Dear colleague,

For charges $q_k$ at positions $\mathbf r_k$, the traceless quadrupole moment is

$$\Theta_{ab}=\tfrac12\sum_k q_k\left(3r_{k,a}r_{k,b}-r_k^2\delta_{ab}\right).$$

The sum runs over all charges, nuclei as well as electrons. Below is a calculation for a model of H₂O that forgets this, followed by its repair. I write $e>0$ for the elementary charge and $a_0$ for the bohr radius. Moving the origin by $\mathbf d$ means $\mathbf r'=\mathbf r-\mathbf d$.

## The model

The nuclei are fixed points in the $yz$ plane: O at the origin O, the two H at $(0,\pm y_H,z_H)$. I assume a bond length of 1 Å and an angle of 105°, which give $y_H=$ 1.50 $a_0$ and $z_H=$ 1.15 $a_0$.

The basis has five normalised Gaussians $g_i\propto e^{-\alpha_i|\mathbf r-\mathbf R_i|^2}$ with these assumed exponents and centres:

| Functions | $\alpha_i$ ($a_0^{-2}$) | Centre $\mathbf R_i$ ($a_0$) |
|---|---|---|
| core | 15 | $(0,0,0)$ |
| two bond functions | 0.6 | $(0,\pm y_H/2,z_H/2)$ |
| two lone-pair functions | 0.7 | (±0.4, 0, −0.2) |

All moments below are therefore the model's.

Ten electrons fill five orthonormal real orbitals with coefficient matrix $C$. This matrix is square, so $C^TSC=1$ gives $CC^T=S^{-1}$, where $S$ is the overlap matrix. The closed-shell density matrix is

$$D=2CC^T=2S^{-1}.$$

Every such set of orbitals in this basis has the same density, the Hartree–Fock set included.

The product $g_ig_j$ is a spherical Gaussian with exponent $p=\alpha_i+\alpha_j$, centred at $\mathbf P=(\alpha_i\mathbf R_i+\alpha_j\mathbf R_j)/p$. Hence

$$\langle g_i|r_a|g_j\rangle=S_{ij}P_a,\qquad \langle g_i|r_ar_b|g_j\rangle=S_{ij}\left(P_aP_b+\frac{\delta_{ab}}{2p}\right).$$

In the traceless combination the width terms cancel:

$$t^{ab}_{ij}=\tfrac12\langle g_i|3r_ar_b-r^2\delta_{ab}|g_j\rangle=\tfrac12S_{ij}\left(3P_aP_b-P^2\delta_{ab}\right).$$

The reflections $x\to-x$ and $y\to-y$ leave the model unchanged, so the off-diagonal components vanish. The zero trace then leaves two independent components, $\Theta_{yy}$ and $\Theta_{zz}$, with $\Theta_{xx}=-\Theta_{yy}-\Theta_{zz}$.

I want them at the centre of mass C. With given atomic masses of 15.999 amu for O and 1.008 amu for H, C lies on the $z$ axis at

$$d=\frac{2m_Hz_H}{m_O+2m_H},$$

which is 0.129 $a_0$ from O.

## An attempt that is wrong

*This section contains an error, and its answer is wrong.*

"The density matrix describes the charge of the molecule. The sum over charges therefore becomes a trace with the density matrix:

$$\Theta_{ab}=-e\,\mathrm{Tr}(Dt^{ab}).$$

With positions measured from C, this gives $\Theta_{yy}=$ −1.44 $ea_0^2$ and $\Theta_{zz}=$ 0.335 $ea_0^2$."

## The symptom

Apply the same recipe to the dipole moment, $\mu_z=-e\,\mathrm{Tr}(Dz)$, where $z$ is the matrix of that coordinate. It gives −1.66 $ea_0$ about O and −0.368 $ea_0$ about C.

For any set of charges with total charge $Q$,

$$\boldsymbol\mu'=\sum_kq_k(\mathbf r_k-\mathbf d)=\boldsymbol\mu-Q\mathbf d.$$

The molecule has $Q=(8+1+1-10)e=0$, so its dipole moment cannot depend on the origin. The two values differ by $10\,e\,d$, which is what a total charge of $-10e$ produces. Ten positive charges are missing.

## The faulty line

The fault is $\Theta_{ab}=-e\,\mathrm{Tr}(Dt^{ab})$. The density matrix describes the electrons alone. The line omits the nuclear contribution.

## The mended derivation

With nuclear charges $Z_Ae$ at $\mathbf R_A$, the full sum is

$$\Theta_{ab}=\frac e2\sum_AZ_A\left(3R_{A,a}R_{A,b}-R_A^2\delta_{ab}\right)-e\,\mathrm{Tr}(Dt^{ab}).$$

To move the origin, put $\mathbf r_k-\mathbf d$ into the definition and expand:

$$3(r_a-d_a)(r_b-d_b)-|\mathbf r-\mathbf d|^2\delta_{ab}$$
$$=3r_ar_b-r^2\delta_{ab}-3(r_ad_b+d_ar_b)+2(\mathbf r\cdot\mathbf d)\delta_{ab}+3d_ad_b-d^2\delta_{ab}.$$

Multiplying by $q_k/2$ and summing gives

$$\Theta'_{ab}=\Theta_{ab}-\tfrac32(\mu_ad_b+\mu_bd_a)+(\boldsymbol\mu\cdot\mathbf d)\delta_{ab}+\tfrac Q2(3d_ad_b-d^2\delta_{ab}).$$

Three cases follow for charge, dipole and quadrupole:

- **$Q\neq0$.** The charge is independent of the origin, and the dipole changes by $-Q\mathbf d$. Adding the quadrupole changes for $\mathbf d$ and $-\mathbf d$ leaves $Q(3d_ad_b-d^2\delta_{ab})$, which is non-zero for $\mathbf d\neq0$. The quadrupole therefore depends on the origin too.
- **$Q=0$, $\boldsymbol\mu\neq0$.** The dipole is independent of the origin. The squared components of the quadrupole change $\Delta_{ab}$ sum to
$$\sum_{ab}\Delta_{ab}^2=\tfrac92\mu^2d^2+\tfrac32(\boldsymbol\mu\cdot\mathbf d)^2,$$
so every non-zero shift changes the quadrupole.
- **$Q=0$, $\boldsymbol\mu=0$.** The quadrupole is independent of the origin.

Through quadrupole order, then, the lowest non-zero moment is the one that does not depend on the choice of origin.

For the model, the nuclei add $2ez_H$ to the dipole about O. The total is $\mu_z=$ 0.645 $ea_0$, the same about C. The model belongs to the second case, so its quadrupole moment must be quoted with its origin.

About C, the O nucleus sits at $z=-d$ and the H nuclei at $z=z_H-d$. Their contributions are

$$\Theta^{\rm nuc}_{yy}=e\left[2y_H^2-(z_H-d)^2-4d^2\right],$$
$$\Theta^{\rm nuc}_{zz}=e\left[8d^2+2(z_H-d)^2-y_H^2\right].$$

Adding them to the electronic part gives the corrected moments about C. The shift formula checks them: from O to C, $\Theta_{yy}$ must change by $+\mu_zd$ and $\Theta_{zz}$ by $-2\mu_zd$.

| Component | About O ($ea_0^2$) | About C ($ea_0^2$) |
|---|---|---|
| $\Theta_{yy}$ | 1.87 | 1.95 |
| $\Theta_{zz}$ | 0.474 | 0.308 |

Both changes agree with the formula.

## The size of the error

The error, wrong minus corrected, is $-\Theta^{\rm nuc}_{ab}$. About C, in units of $ea_0^2$:

| Component | Wrong | Corrected | Error |
|---|---|---|---|
| $\Theta_{xx}$ | 1.10 | −2.26 | 3.36 |
| $\Theta_{yy}$ | −1.44 | 1.95 | −3.39 |
| $\Theta_{zz}$ | 0.335 | 0.308 | 0.0275 |

The slip reverses the signs of $\Theta_{xx}$ and $\Theta_{yy}$. In $\Theta_{zz}$ the nuclear terms nearly cancel, and the error is less than a tenth of that in $\Theta_{yy}$. A comparison of $\Theta_{zz}$ alone could therefore miss the slip, whereas the dipole test about two origins exposes it.

The wrong and corrected curves for $\Theta_{zz}$ cross close to C, so their near agreement there is an accident of the origin. They are plotted against the position of the origin on the $z$ axis, with the nuclei and the basis held fixed. At O the wrong value is too low by 0.399 $ea_0^2$.

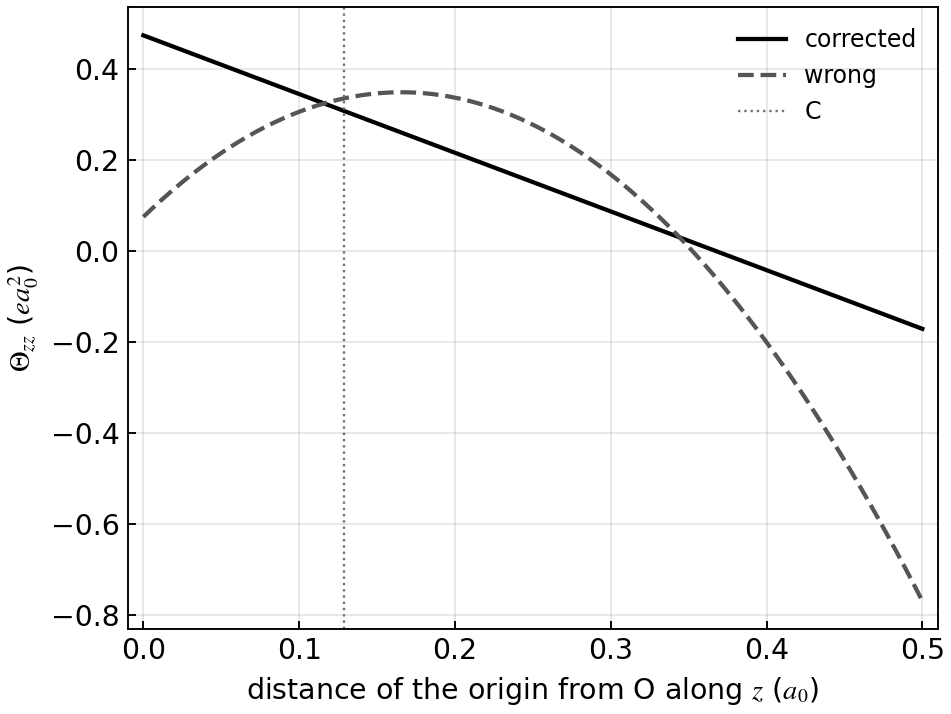

In debye ångström, the corrected independent components about C are $\Theta_{yy}=$ 2.62 D Å and $\Theta_{zz}=$ 0.414 D Å.